# Appendix. Limits and scaling of the Casimir factor for the quadrupole radial integral

## A.1 Conventions and dimensional analysis

SI units are used, with $e>0$, electron mass $m$, Bohr radius $a_0$, Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$, fine-structure constant $\alpha$ and reduced Compton wavelength $\lambda_C=\alpha a_0$. One electron moves in a central potential outside closed shells, which are held spherical and therefore contribute no field gradient. The nucleus is fixed and has charge $Ze$, with $Z\le83$, and a spin of at least 1. Its quadrupole moment $Q$ is an area: the expectation value of $\sum(3z^2-r^2)$ over the protons in the state of largest spin projection. The quadrupole interaction is taken to first order.

The Dirac orbital has large and small radial functions $P$ and $S$, with

$$\int_0^\infty(P^2+S^2)\,dr=1,\qquad \langle r^{-3}\rangle_j=\int_0^\infty\frac{P^2+S^2}{r^3}\,dr .$$

Its angular momenta and the Coulomb coupling enter through

$$k=j+\tfrac12,\qquad \kappa=\mp k\ \ \text{for}\ \ j=l\pm\tfrac12,\qquad \zeta=Z\alpha,\qquad \rho=\sqrt{k^2-\zeta^2}.$$

The coupling constant is the energy $B=eQ\,\langle\partial^2\Phi/\partial z^2\rangle$, where $\Phi$ is the electrostatic potential of the electron, the derivative is taken at the nucleus, and $m_j=j$. In this state the spherical spinors of both components have an angular density proportional to $\sin^{2j-1}\theta$. Hence $\langle\cos^2\theta\rangle=1/(2j+2)$ and $\langle3\cos^2\theta-1\rangle=-(2j-1)/(2j+2)$. The charge $-e$ of the electron reverses the sign, so that

$$B=\frac{e^2Q}{4\pi\varepsilon_0}\,\frac{2j-1}{2j+2}\,\langle r^{-3}\rangle_j
=E_h\,\frac{Q}{a_0^2}\,\frac{2j-1}{2j+2}\,a_0^3\langle r^{-3}\rangle_j .\tag{1}$$

The scale that converts a moment into a frequency is $E_h/(ha_0^2)$, equal to 2.350 MHz per fm².

The nonrelativistic Coulomb problem has the single length $a_0/Z$, which defines the reduced radius

$$y=\frac{2Zr}{a_0}=\frac{2\zeta r}{\lambda_C}.$$

For fixed shapes of the nuclear and screening charges and a fixed ratio of screening to nuclear charge, four further quantities enter: the speed of light, the nuclear radius $r_N$, the radius $r_s$ beyond which the core screens the nucleus, and the binding energy $E_b$. They form four dimensionless groups,

$$\zeta,\qquad y_N=\frac{2Zr_N}{a_0},\qquad y_s=\frac{2Zr_s}{a_0},\qquad \frac{E_b}{Z^2E_h}.$$

The Casimir factor is the ratio of the relativistic to the nonrelativistic radial integral at equal outer amplitude (Section A.2). It is defined in the limit $y_N\to0$, $y_s\to\infty$, $E_b\to0$, which leaves $\zeta$ and $\kappa$ as its arguments.

## A.2 The factor at zero binding energy

With lengths in units of $\lambda_C$ and the total energy written as $\epsilon\,mc^2$, the radial Dirac equations in the Coulomb field are

$$P'=-\frac{\kappa}{r}P+\Big(1+\epsilon+\frac{\zeta}{r}\Big)S,\qquad
S'=\frac{\kappa}{r}S+\Big(1-\epsilon-\frac{\zeta}{r}\Big)P.\tag{2}$$

At $\epsilon=1$, and with $D=y\,d/dy$, they become $(D+\kappa)P=(y/\zeta+\zeta)S$ and $(D-\kappa)S=-\zeta P$. Eliminating $P$ gives $D^2S=(\rho^2-y)S$, which is Bessel's equation in the variable $2\sqrt y$. With $J=J_{2\rho}(2\sqrt y)$, the solution regular at the origin is

$$S=C\zeta J,\qquad P=C(\kappa-D)J=C\big[(\kappa-\rho)J+\sqrt y\,J_{2\rho+1}(2\sqrt y)\big].\tag{3}$$

For large $y$,

$$P\simeq C\,\frac{y^{1/4}}{\sqrt\pi}\,\sin\Big(2\sqrt y-\pi\rho-\frac\pi4\Big).\tag{4}$$

The envelope does not contain $\rho$. The constant $C$ therefore measures the amplitude with which the orbital leaves the inner region, and it is fixed by the normalization of the whole orbital. In ordinary units $C^2$ is an inverse length.

The identity $(DJ)^2=\tfrac12D^2(J^2)-(\rho^2-y)J^2$ turns the density into

$$P^2+S^2=C^2\big(2\zeta^2-\kappa D+\tfrac12D^2+y\big)J^2 .$$

Under the integral with weight $y^{-3}dy$, integration by parts replaces each $D$ by 2. The boundary terms vanish for $\rho>1$. What remains are Weber–Schafheitlin integrals,

$$M_s=\int_0^\infty J^2\,y^{-s-1}dy=\frac{\Gamma(2s+1)\,\Gamma(2\rho-s)}{\Gamma(s+1)^2\,\Gamma(2\rho+s+1)},$$

with $M_1=1/[\rho(4\rho^2-1)]$ and $M_2=3M_1/[4(\rho^2-1)]$. Writing the combination $(2\zeta^2-2\kappa+2)M_2+M_1$ as $G/2$ and using $\zeta^2=\kappa^2-\rho^2$ gives

$$\langle r^{-3}\rangle_j=2\Big(\frac{Z}{a_0}\Big)^2C^2\,G,\qquad
G=\frac{3\kappa(\kappa-1)-\rho^2+1}{\rho(\rho^2-1)(4\rho^2-1)}.\tag{5}$$

At $\zeta=0$ the numerator is $(\kappa-1)(2\kappa-1)$, and $G=1/[l(l+1)(2l+1)]$ for both $\kappa=l$ and $\kappa=-l-1$. Let $C_{\rm nr}$ be the amplitude of the nonrelativistic orbital and $\eta=C^2/C_{\rm nr}^2$. Then $\langle r^{-3}\rangle_j=\eta R\,\langle r^{-3}\rangle_{\rm nr}$, with the Casimir factor

$$R=\frac{l(l+1)(2l+1)\,\big[3k(k\pm1)-\rho^2+1\big]}{\rho(\rho^2-1)(4\rho^2-1)},\qquad j=l\pm\tfrac12 .\tag{6}$$

Thus $R$ is the ratio of the two integrals at equal outer amplitude, $\eta=1$. Equation (1) yields

$$Q=\frac{4\pi\varepsilon_0}{e^2}\,\frac{2j+2}{2j-1}\,\frac{B}{\eta R\,\langle r^{-3}\rangle_{\rm nr}} .\tag{7}$$

The condition $\rho>1$ excludes $j=\tfrac12$, for which $\rho<1$ at any $\zeta>0$ and the radial integral diverges at the origin. Such a state has a spherical density and no quadrupole coupling. From here on $k\ge2$, and $\rho>1$ then holds for all $Z\le83$.

## A.3 Coupling strength and angular momentum

With $t=\zeta^2$ and $d=(\kappa-1)(2\kappa-1)$, which is positive for $k\ge2$, equation (6) factorizes:

$$R=\Big(1+\frac td\Big)\Big(1-\frac{t}{k^2}\Big)^{-1/2}\Big(1-\frac{t}{k^2-1}\Big)^{-1}\Big(1-\frac{4t}{4k^2-1}\Big)^{-1}.\tag{8}$$

Each factor starts at 1 and increases with $t$ for $0\le t<k^2-1$. Hence $R>1$, and at $\eta=1$ an analysis that omits $R$ overestimates $|Q|$. At fixed $l\ge2$ the level $j=l-\tfrac12$ has both the smaller $k$ and the smaller $d$, so it has the larger factor.

**Weak coupling.** Expansion of (8) gives

$$R=1+c_1t+O(t^2),\qquad c_1=\frac1d+\frac1{2k^2}+\frac1{k^2-1}+\frac4{4k^2-1}.\tag{9}$$

The coefficient is $19/24$ for $p_{3/2}$, $127/120$ for $d_{3/2}$ and $119/360$ for $d_{5/2}$. For $p_{3/2}$, where $\kappa=-2$, the closed form and its next order are

$$R=\frac{6(15+t)}{\sqrt{4-t}\,(3-t)(15-4t)}=1+\frac{19}{24}\,t+\frac{2407}{5760}\,t^2+O(t^3).\tag{10}$$

The relative correction to $Q$ therefore starts as $-\tfrac{19}{24}(Z\alpha)^2$.

**Large angular momentum.** For large $k$, equation (9) gives

$$c_1=\frac3{\kappa^2}+\frac3{4\kappa^3}+O(\kappa^{-4}).$$

The effective expansion parameter is $\zeta/k$, with $R-1\simeq3(\zeta/k)^2$. The sign of $\kappa$, which distinguishes the two parities at given $j$, enters one order later in $1/k$.

**Strong coupling.** As a function of the continuous variable $t$, $R$ has its nearest singularity at $t=k^2-1$, where $\rho=1$. With $\delta=\rho^2-1=k^2-1-t$, the leading behaviour is $R\simeq l(l+1)(2l+1)\,\kappa(\kappa-1)/\delta$. For $p_{3/2}$,

$$R=\frac{6(18-\delta)}{\delta\sqrt{1+\delta}\,(3+4\delta)}=\frac{36}{\delta}-68+O(\delta).\tag{11}$$

The pole sets the radius of convergence of the series (10) at $t=3$. At $Z=83$ the value of $t$ is 0.367, so the series converges throughout the range of elements considered.

**Crossovers in $Z$.** Treat $Z$ as continuous in (10). The correction $R-1$ reaches one hundredth where $Z$ is 15.4 and one tenth where $Z$ is 47.2. The quadratic term in $t$ reaches one tenth of the linear term where $Z$ is 59.6. The table compares the closed form with its truncations and with the factors for $d$ electrons.

The Casimir factor $R$ of (8), for a point nucleus and zero binding energy, is plotted against $Z$ for the same three levels, together with the two truncations of (10). It rises fastest for $d_{3/2}$ and slowest for $d_{5/2}$, which has the larger $k$. For $p_{3/2}$ the linear form falls increasingly short at large $Z$ and gives 81 per cent of $R-1$ at $Z$ = 83, where the quadratic form still gives 97 per cent.

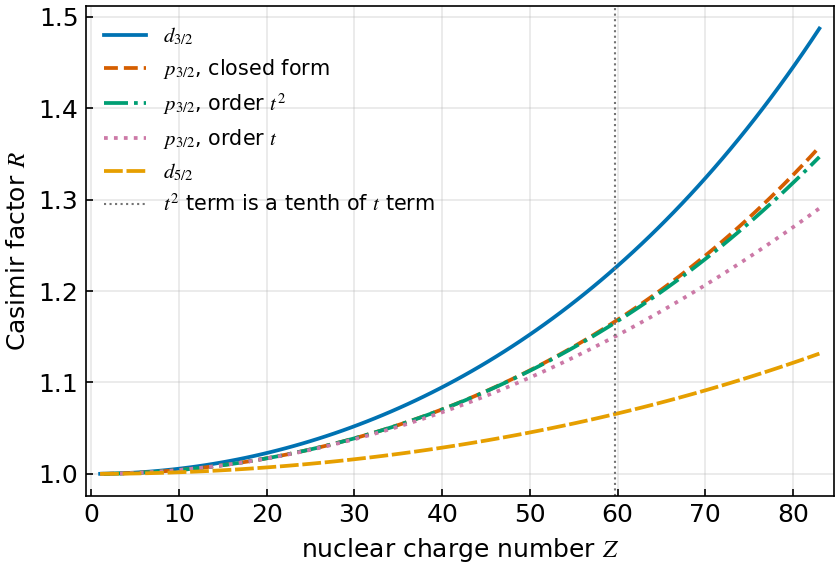

| $Z$ | $t$ | $p_{3/2}$, order $t$ | $p_{3/2}$, order $t^2$ | $R(p_{3/2})$ | $R(d_{3/2})$ | $R(d_{5/2})$ |
|---|---|---|---|---|---|---|
| 13 | 0.00900 | 1.00712 | 1.00716 | 1.00716 | 1.00957 | 1.00298 |
| 31 | 0.0512 | 1.04051 | 1.04161 | 1.04163 | 1.05580 | 1.01710 |
| 49 | 0.128 | 1.10122 | 1.10805 | 1.10846 | 1.14594 | 1.04346 |
| 83 | 0.367 | 1.29042 | 1.34666 | 1.35749 | 1.48712 | 1.13156 |

## A.4 Small and large radii

The weight of each radial region is measured by the share of the integral (5) that lies inside $y$,

$$f(y)=\frac{2}{C^2G}\int_0^y\frac{P^2+S^2}{y'^3}\,dy' ,\tag{12}$$

evaluated with the point-nucleus functions (3). The equation $D^2J=(\rho^2-y)J$ places the crossover from power-law growth to oscillation at $y=\rho^2$.

**Small radii.** The series $J=y^\rho[1-y/(2\rho+1)+\dots]/\Gamma(2\rho+1)$ and the identity $(\kappa-\rho)^2+\zeta^2=2\kappa(\kappa-\rho)$ give, at fixed $\zeta>0$,

$$f(y)=\frac{2\kappa(\kappa-\rho)\,y^{2\rho-2}}{(\rho-1)\,\Gamma(2\rho+1)^2\,G}
\Big[1-\frac{2(2\kappa-1)(\rho-1)}{\kappa(4\rho^2-1)}\,y+O(y^2)\Big].\tag{13}$$

For $p_{3/2}$ at weak coupling this reduces to $f\simeq(y^2/6)(1-y/3)$. The exponent $2\rho-2\simeq2-t/2$ multiplies that form by $y^{-t/2}$, so the reduction also requires $t\ln(1/y)\ll1$.

The Coulomb energy exceeds $2mc^2$ for $y<\zeta^2$. For $p_{3/2}$ this zone holds the share $\zeta^4/6$ to leading order. The term of order $\zeta^2$ in $R$ is consequently collected outside it.

For $j=l-\tfrac12$ the prefactor in (13) is itself of order $\zeta^2$, because $\kappa-\rho\simeq\zeta^2/(2k)$. At small $\zeta$ and $y$ the density is then proportional to $y^{2\rho}[\zeta^2+y^2/(2k+1)^2]$, where the first term comes from $S$ and the second from $P$. The small component dominates below $y=(2k+1)\zeta$. This is the radius $(k+\tfrac12)\lambda_C$, which does not depend on $Z$.

**The nuclear radius.** The share of the integral inside the nucleus is $f(y_N)$, with $y_N=2\zeta r_N/\lambda_C$. For $p_{3/2}$ with $y_N\ll1$ and $t\ln(1/y_N)\ll1$, both this share and $R-1$ grow as $Z^2$ at fixed $r_N$, and their ratio is

$$\frac{f(y_N)}{R-1}\simeq\frac{16}{19}\Big(\frac{r_N}{\lambda_C}\Big)^2 .\tag{14}$$

The two would be equal at $r_N=\sqrt{19}\,\lambda_C/4$, which is 421 fm.

In the opposite limit $\rho\to1$ the prefactor in (13) tends to 1, and $f(y_N)\simeq y_N^{2(\rho-1)}$. The pole (11) thus comes from the region inside any fixed small radius. The part of $R$ collected outside the nucleus is $R[1-f(y_N)]$. Once $2(\rho-1)\ln(1/y_N)$ falls below 1, this part crosses over from the pole to the finite value $l(l+1)(2l+1)\,\kappa(\kappa-1)\ln(1/y_N)$, to leading logarithmic order.

**Large radii.** By (4), the density at large $y$ is $C^2\sqrt y\,[1-\sin(4\sqrt y-2\pi\rho)]/(2\pi)$ to leading order. The smooth term is integrated directly and the oscillating term by parts, with the result

$$1-f(y)=\frac{2}{3\pi G\,y^{3/2}}\Big[1-\frac{3\cos(4\sqrt y-2\pi\rho)}{4\sqrt y}+O(y^{-1})\Big].\tag{15}$$

To measure the sensitivity of $R$ to the screened region, cut off both the relativistic and the nonrelativistic integral at $y_s$. Their ratio becomes $R_s=R\,f(y_s)/f_0(y_s)$, where $f_0$ is $f$ at $\zeta=0$. Equation (15) gives $1-f_0\simeq T$ and $1-f\simeq T/R$, so that

$$R_s=R+(R-1)\,T+O(y_s^{-2}),\qquad T=\frac{2l(l+1)(2l+1)}{3\pi\,y_s^{3/2}}.\tag{16}$$

The cut removes a share of order $T$ from each integral, while the smooth change in their ratio carries the additional factor $R-1$. For $p_{3/2}$, $T=4/(\pi y_s^{3/2})$, which falls as $Z^{-3/2}$ at fixed $r_s$.

## A.5 Finite binding energy

The dependence on binding energy can be obtained in closed form for the unscreened Coulomb field. For principal quantum number $n$, the Sommerfeld formula reads

$$\epsilon=\frac{n-k+\rho}{N},\qquad N^2=(n-k+\rho)^2+\zeta^2=n^2-2(n-k)(k-\rho).$$

In the units of (2), let $U_p$, $V_p$ and $X_p$ be the integrals of $r^p$ times $P^2+S^2$, $P^2-S^2$ and $PS$, respectively. Differentiate these three products with (2), multiply by $r^p$ and integrate by parts. For $p>-2\rho$ the boundary terms vanish, and

$$\begin{aligned}
pU_{p-1}-2\kappa V_{p-1}&=-4X_p,\\
-2\kappa U_{p-1}+pV_{p-1}+4\zeta X_{p-1}&=-4\epsilon X_p,\\
-\zeta V_{p-1}+pX_{p-1}&=-(U_p-\epsilon V_p).
\end{aligned}\tag{17}$$

The Hellmann–Feynman theorem, applied to $\kappa$ as a continuous parameter at fixed radial quantum number $n-k$, gives $2X_{-1}=\partial\epsilon/\partial\kappa=\zeta^2\kappa/(\rho N^3)$. At $p=0$ the first two lines of (17) give $U_{-1}-\epsilon V_{-1}=2\zeta X_{-1}/\kappa$. These two results supply the right-hand sides for $p=-1$. With $u=\zeta^3/[N^3\rho(4\rho^2-1)]$, the solution has

$$X_{-2}=u\,(2\kappa\epsilon-1),\qquad U_{-2}-\epsilon V_{-2}=\frac{2u}{\zeta}\big[2\zeta^2\epsilon-\kappa(1-\epsilon^2)\big].$$

Solving (17) once more at $p=-2$ gives $U_{-3}$, which in ordinary units is

$$\langle r^{-3}\rangle_j=2\Big(\frac{Z}{Na_0}\Big)^3\,\frac{3\kappa\epsilon(\kappa\epsilon-1)-\rho^2+1}{\rho(\rho^2-1)(4\rho^2-1)} .\tag{18}$$

At $\zeta\to0$ this becomes $2Z^3/[n^3a_0^3\,l(l+1)(2l+1)]$, so that $B$ scales as $QZ^3/n^3$ in the nonrelativistic Coulomb field. The ratio of (18) to that limit is

$$R_n=R\,\Big(\frac nN\Big)^3\,\frac{3\kappa\epsilon(\kappa\epsilon-1)-\rho^2+1}{3\kappa(\kappa-1)-\rho^2+1}.\tag{19}$$

**Large $n$ at fixed coupling.** Here $N=n-(k-\rho)+O(1/n)$ and $1-\epsilon=E_b/mc^2\simeq t/(2n^2)$. Therefore

$$\frac{R_n}{R}=1+\frac{3(k-\rho)}{n}+O(n^{-2}),$$

and the Casimir factor is recovered as $n\to\infty$. Comparison of (18) with (5) in this limit gives $C^2=Z/(a_0N^3)$. The leading correction is thus the change of normalization, $\eta=(n/N)^3$, while the binding energy in the last factor of (19) enters at order $n^{-2}$.

**Weak coupling at fixed $n$.** To first order in $t$, the factor $(n/N)^3$ contributes $3(n-k)t/(2kn^2)$ and the last factor of (19) contributes $-3\kappa t/[2(\kappa-1)n^2]$. Their sum gives

$$\frac{R_n}{R}=1+\frac{3\,(n-n_\times)}{2kn^2}\,t+O(t^2),\qquad n_\times=\frac{k(2\kappa-1)}{\kappa-1}.\tag{20}$$

To this order $R$ overestimates the Coulomb ratio for $n<n_\times$ and underestimates it for $n>n_\times$. For $p_{3/2}$ the crossover lies at $n_\times=10/3$, and

$$R_n=1+\Big(\frac{19}{24}+\frac{3}{4n}-\frac{5}{2n^2}\Big)t+O(t^2).\tag{21}$$

The two terms in $n$ add up to $-1/4$ at $n=2$ and to $-1/36$ at $n=3$. For $n\ge4$ their sum is positive and does not exceed $9/160$. Finite binding therefore enters at the same order in $Z\alpha$ as $R-1$, and at that order it changes the $p_{3/2}$ correction by at most $6/19$ of its value.

## A.6 Numbers for the $3p\ {}^2P_{3/2}$ level of $^{27}$Al

The level is modelled as one $p_{3/2}$ electron outside spherical closed shells, with nuclear charge number 13. The coupling constant $B/h$ is given the illustrative value 20 MHz, which is not a measured one. The assumed parameters of the model are:

- a nonrelativistic integral $\langle r^{-3}\rangle_{\rm nr}$ of 1.5 $a_0^{-3}$;
- an amplitude ratio $\eta$ equal to 1;
- a nuclear radius $r_N$ of 4 fm;
- a screening radius $r_s$ of 0.5 $a_0$.

The moments that follow belong to this model and are not a determination of the moment of $^{27}$Al.

**The factor and the moment.** The coupling $\zeta$ is 0.09487 and $\rho$ is 1.99775. Equation (10) gives a factor $R$ of 1.007159. Its term linear in $t$ is 0.007125 and its quadratic term is 3.38 × 10⁻⁵. For $j=\tfrac32$ the angular factor in (1) is $2/5$, and (7) becomes

$$Q=\frac52\,\frac{4\pi\varepsilon_0}{e^2}\,\frac{B}{\eta R\,\langle r^{-3}\rangle_{\rm nr}} .$$

With $R$ replaced by 1 the model moment is 14.19 fm². With the Casimir factor it is 14.09 fm², lower by 0.101 fm², or 0.711 per cent.

**Radial scales.** The table lists the radii of Section A.4 in increasing order. The first two shares follow from (13), and the others from (12).

| Radius | $y$ | $r/a_0$ | Share $f(y)$ |
|---|---|---|---|
| Nuclear radius | 0.00197 | 7.56 × 10⁻⁵ | 6.67 × 10⁻⁷ |
| Coulomb energy equal to $2mc^2$ | 0.00900 | 3.46 × 10⁻⁴ | 1.39 × 10⁻⁵ |
| Median of the integral | 2.69 | 0.104 | $1/2$ |
| Onset of oscillation, $y=\rho^2$ | 3.99 | 0.154 | 0.728 |
| Screening radius | 13 | 0.5 | 0.966 |

The ratio $f(y_N)/(R-1)$ is 9.32 × 10⁻⁵, compared with 9.04 × 10⁻⁵ from the limiting form (14). The share inside the model nucleus is thus less than a thousandth of the relativistic correction.

The share beyond the screening radius is 0.0343, which exceeds $R-1$. Cutting off both integrals there nevertheless gives a ratio $R_s$ of 1.007378, which differs from $R$ by less than a tenth of $R-1$. The difference $R_s-R$ is 2.2 × 10⁻⁴, and the leading term of (16) is 1.9 × 10⁻⁴.

**Binding.** For the unscreened $3p_{3/2}$ level with the same $Z$, equation (19) gives a ratio $R_3$ of 1.006907. The relative difference $R_3/R-1$ is −2.50 × 10⁻⁴, compared with −2.50 × 10⁻⁴ from the term $-t/36$ in (21). The difference between $R_3$ and $R$ is also less than a tenth of $R-1$, since $n=3$ lies next to the crossover $n_\times=10/3$.

**Sensitivity of the moment.** By (7), small relative changes of the inputs combine as

$$\frac{\Delta Q}{Q}=\frac{\Delta B}{B}-\frac{\Delta\langle r^{-3}\rangle_{\rm nr}}{\langle r^{-3}\rangle_{\rm nr}}-\frac{\Delta\eta}{\eta}-\frac{\Delta R}{R}.$$

An increase of 0.716 per cent in either $\langle r^{-3}\rangle_{\rm nr}$ or $\eta$ moves $Q$ as far as the whole Casimir factor does. 